**Centroid shift of by-product signals in a pumped ALD reactor**

A mass spectrometer on an ALD chamber records the by-product pressure, while the quantity of interest is the rate at which the surfaces release the by-product. The problems below connect the two through their areas and their mean times.

Premises and conventions. The chamber has volume V and is well mixed, so the by-product has one number density throughout. The gas is ideal at constant temperature T. The pump removes a constant volume of chamber gas per time, the pumping speed S. The inflowing gas carries no by-product, and the by-product is neither made nor consumed in the gas. The clock starts at t = 0, when the precursor valve opens, and the chamber then holds no by-product. The release rate r(t) ≥ 0 counts molecules per time from all surfaces in the chamber, walls included. Its total N₀ = ∫₀^∞ r dt is finite and positive, and its mean time

t_r = (1/N₀) ∫₀^∞ t r(t) dt

is finite. N(t) is the number of by-product molecules in the chamber and p = N k_B T/V their partial pressure. The spectrometer signal, after subtraction of background and of contributions from other species, is g p(t) with a constant g.

**Problem 1. From release to pressure**

Set up the molecule balance and solve it for an arbitrary release r(t).

**Solution.** The pump removes a volume S per time, and this volume contains N/V molecules per unit volume. Hence

dN/dt = r(t) − (S/V) N = r(t) − N/τ, with τ = V/S.

Multiplication by e^(t/τ) turns the left side and the loss term into one derivative:

d/dt [N e^(t/τ)] = r(t) e^(t/τ).

Integration from 0 to t with N(0) = 0 gives

N(t) = ∫₀ᵗ r(u) e^(−(t−u)/τ) du.

Molecules released at time u thus remain in the chamber with the fraction e^(−(t−u)/τ) at the later time t. If the release has ended by some time t_e, the balance for t > t_e reduces to dN/dt = −N/τ, and

p(t) = p(t_e) e^(−(t−t_e)/τ) for t ≥ t_e.

**Problem 2. What the area measures**

Find the area A = ∫₀^∞ p dt under the pressure pulse. Which quantity is preserved between release and signal?

**Solution.** Insert the solution of Problem 1 and exchange the order of integration. The exchange is allowed because the integrand is nonnegative (Tonelli's theorem). For a fixed release time u, the time t runs from u to infinity:

∫₀^∞ N dt = ∫₀^∞ r(u) [∫ᵤ^∞ e^(−(t−u)/τ) dt] du.

The inner integral equals τ for every u, so

∫₀^∞ N dt = τ N₀.

With p = N k_B T/V and τ = V/S this becomes

A = k_B T N₀/S, or N₀ = S A/(k_B T).

The pumped molecular flow is S p/(k_B T), and its time integral is N₀. The preserved quantity is therefore the number of molecules. The pressure area is proportional to it, with the factor k_B T/S. At fixed S and T this area does not depend on V.

**Problem 3. The centroid**

The centroid of the pressure pulse is t_p = (1/A) ∫₀^∞ t p dt. Express it through t_r. What changes if the signal reaches the detector with a fixed delay d?

**Solution.** The same exchange of integrations gives

∫₀^∞ t N dt = ∫₀^∞ r(u) [∫ᵤ^∞ t e^(−(t−u)/τ) dt] du.

Substitute t = u + w in the inner integral:

∫₀^∞ (u + w) e^(−w/τ) dw = uτ + τ² = τ(u + τ).

Hence

∫₀^∞ t N dt = τ ∫₀^∞ r(u)(u + τ) du = τ N₀ (t_r + τ).

Division by the area τ N₀ from Problem 2 cancels N₀ and the prefactor τ. The factor k_B T/V between N and p cancels as well:

**t_p = t_r + V/S, so t_r = t_p − V/S.**

The derivation used no particular form of r(t). It used a nonnegative release with finite total and finite mean time, together with the linear balance of a well-mixed chamber. The sensitivity g also cancels in the centroid, so the mean release time needs no pressure calibration.

The result has a direct reading. The pumped flow is proportional to p, so t_p is the mean time at which molecules leave the chamber. Each leaves after its release by a residence time whose distribution is e^(−w/τ)/τ, with mean τ.

For a delayed signal g p(t − d), the substitution t = t′ + d adds d to the centroid. Then t_r = t_p − V/S − d. Below, d = 0.

**Problem 4. Two shapes, and why the peak will not do**

(a) Molecules are released at the constant rate N₀/a from t = 0 to t = a. Find N(t), its centroid and the time of its maximum.

(b) The release is r(t) = (N₀/θ) e^(−t/θ) with θ ≠ τ. Find the pumped flow N/τ and its centroid. Can the shape of the pulse tell θ from τ?

**Solution.** (a) The integral of Problem 1 gives

N(t) = N₀ (τ/a)(1 − e^(−t/τ)) for 0 ≤ t ≤ a,

N(t) = N₀ (τ/a)(e^(a/τ) − 1) e^(−t/τ) for t ≥ a.

The first branch rises and the second falls, so the maximum lies at t = a. The release has the mean time a/2. Direct integration over both branches gives the centroid a/2 + τ, as Problem 3 requires.

Subtracting τ from the peak time would give a − τ. This equals the true mean a/2 if and only if a = 2τ, and for a < τ it is negative, which places the mean before the release begins. The shift by V/S is a property of the centroid and does not carry over to the peak.

(b) The solution of the balance with N(0) = 0 is

N(t) = N₀ τ/(θ − τ) · (e^(−t/θ) − e^(−t/τ)).

The pumped flow follows as

N/τ = N₀ (e^(−t/θ) − e^(−t/τ))/(θ − τ).

Its first moment is N₀(θ² − τ²)/(θ − τ) = N₀(θ + τ), so the centroid is θ + τ. The mean release time is θ, again in agreement with Problem 3.

Where does the centroid of the pumped flow lie relative to its peak and to the mean release time? The release and the pumped flow are plotted for θ = τ/2, with time in units of τ and both rates in units of N₀/τ. The centroid follows the mean release time by exactly τ, whereas the peak of the flow follows it by much less.

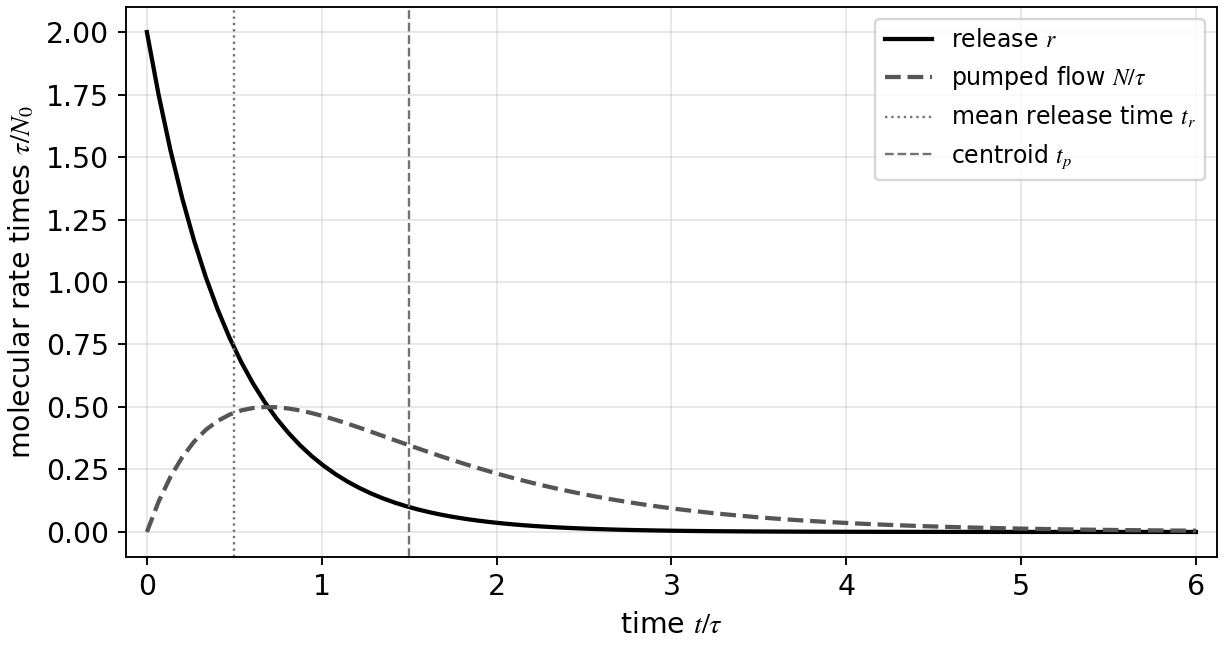

Exchanging θ and τ changes the sign of numerator and denominator alike and leaves the flow unchanged. A slow release into a quickly pumped chamber and a quick release into a slowly pumped one can thus give the same pulse. The shape alone cannot assign the two times, and V/S has to be known independently.

**Problem 5. A record that stops early**

A record ends at t_e, after the release has ended but before the pressure has vanished. It supplies

A_e = ∫₀^(t_e) p dt, M_e = ∫₀^(t_e) t p dt, p_e = p(t_e).

Find the complete area, the complete first moment and t_r. In which direction does neglect of the missing tail move the centroid?

**Solution.** By Problem 1 the missing tail is p_e e^(−(t−t_e)/τ). Its area is τp_e. The inner integral of Problem 3, with u replaced by t_e, gives its first moment τp_e(t_e + τ). Therefore

A = A_e + τp_e,

M = M_e + τp_e(t_e + τ).

The mean release time is t_r = M/A − τ. In M − τA the terms τ²p_e cancel, which leaves

t_r = [M_e − τ(A_e − t_e p_e)]/(A_e + τp_e).

Let c_e = M_e/A_e be the centroid of the recorded part. The complete centroid is the area-weighted mean of c_e and the tail centroid t_e + τ, so

t_p − c_e = (τp_e/A)(t_e + τ − c_e).

The recorded part ends at t_e, hence c_e < t_e + τ and the right side is positive. Neglect of the tail makes the centroid, and with it the inferred release time, too early.

**Problem 6. Ethane from diethylzinc and water**

Zinc oxide is grown from diethylzinc and water in a chamber of 5 litres. The pumping speed for the chamber gas is 10 litres per second and the gas temperature is 420 K. The surface reactions are modelled as

(OH)ₓ + Zn(C₂H₅)₂ → OₓZn(C₂H₅)₂₋ₓ + x C₂H₆ (diethylzinc pulse),

OₓZn(C₂H₅)₂₋ₓ + H₂O → ZnO(OH)ₓ + (2 − x) C₂H₆ (water pulse).

Here x is the mean number of ethyl groups per zinc atom that leave during the diethylzinc pulse. The water pulse restores the x hydroxyl groups, so the cycle repeats.

Each pulse has its own clock, started when its valve opens, and the ethane of the preceding pulse has by then been pumped away. Both records end at t_e = 2 s, after the release has ended. The following illustrative readings are given for the ethane pressure.

| Pulse | A_e (Pa s) | M_e (Pa s²) | p_e (Pa) |
|---|---|---|---|
| diethylzinc | 1.16 | 0.854 | 0.085 |
| water | 0.875 | 0.567 | 0.0505 |

(a) Find the mean ethane release time in each pulse.

(b) Find the number of ethane molecules released in each pulse, and x.

(c) How far would the release time of the diethylzinc pulse move if the true pumping speed were 10 % lower, with the readings unchanged?

**Solution.** (a) The chamber time is τ = V/S = 0.500 s. The tail corrections of Problem 5 give these values:

| Pulse | A (Pa s) | M (Pa s²) | t_p = M/A (s) | t_r = t_p − V/S (s) |
|---|---|---|---|---|
| diethylzinc | 1.20 | 0.960 | 0.799 | 0.299 |
| water | 0.900 | 0.630 | 0.700 | 0.200 |

In both pulses the chamber time exceeds the mean release time, so more than half of the centroid comes from the pumping. Without the tail correction the diethylzinc record would have given 0.236 s for the release time, which is too early, as Problem 5 predicts.

The ethane release in the diethylzinc pulse is later on average than in the water pulse by 0.0986 s. The two complete centroids differ by the same amount, because V/S is common to both.

(b) Problem 2 gives N₀ = S A/(k_B T), hence

N₁ = 2.07 × 10¹⁸ molecules in the diethylzinc pulse,

N₂ = 1.55 × 10¹⁸ molecules in the water pulse.

The same numbers follow from counting the molecules pumped out up to t_e, S A_e/(k_B T), and those still in the chamber, p_e V/(k_B T).

In the reaction scheme each deposited zinc atom releases x ethane molecules in the first pulse and 2 − x in the second. With N_Zn zinc atoms deposited per cycle, N₁ = x N_Zn and N₁ + N₂ = 2N_Zn. Therefore

N_Zn = (N₁ + N₂)/2 = 1.81 × 10¹⁸,

x = 2N₁/(N₁ + N₂) = 1.14.

This number of zinc atoms refers to all coated surfaces in the chamber, as do the release times.

(c) The lower speed raises the chamber time to 0.556 s. The formula of Problem 5 with this τ gives t_r = 0.252 s. The inferred release time moves earlier by 0.0467 s.

For a complete pulse with fixed centroid, t_r = t_p − V/S gives dt_r/dS = V/S². A small relative error δS/S in the pumping speed then shifts the release time by (V/S)(δS/S).

The release times found in (a) run from the opening of the valve. They therefore contain the delivery of the precursor to the surfaces as well as the reaction there. What the subtraction of V/S removes is the mean time that the released ethane spends in the chamber.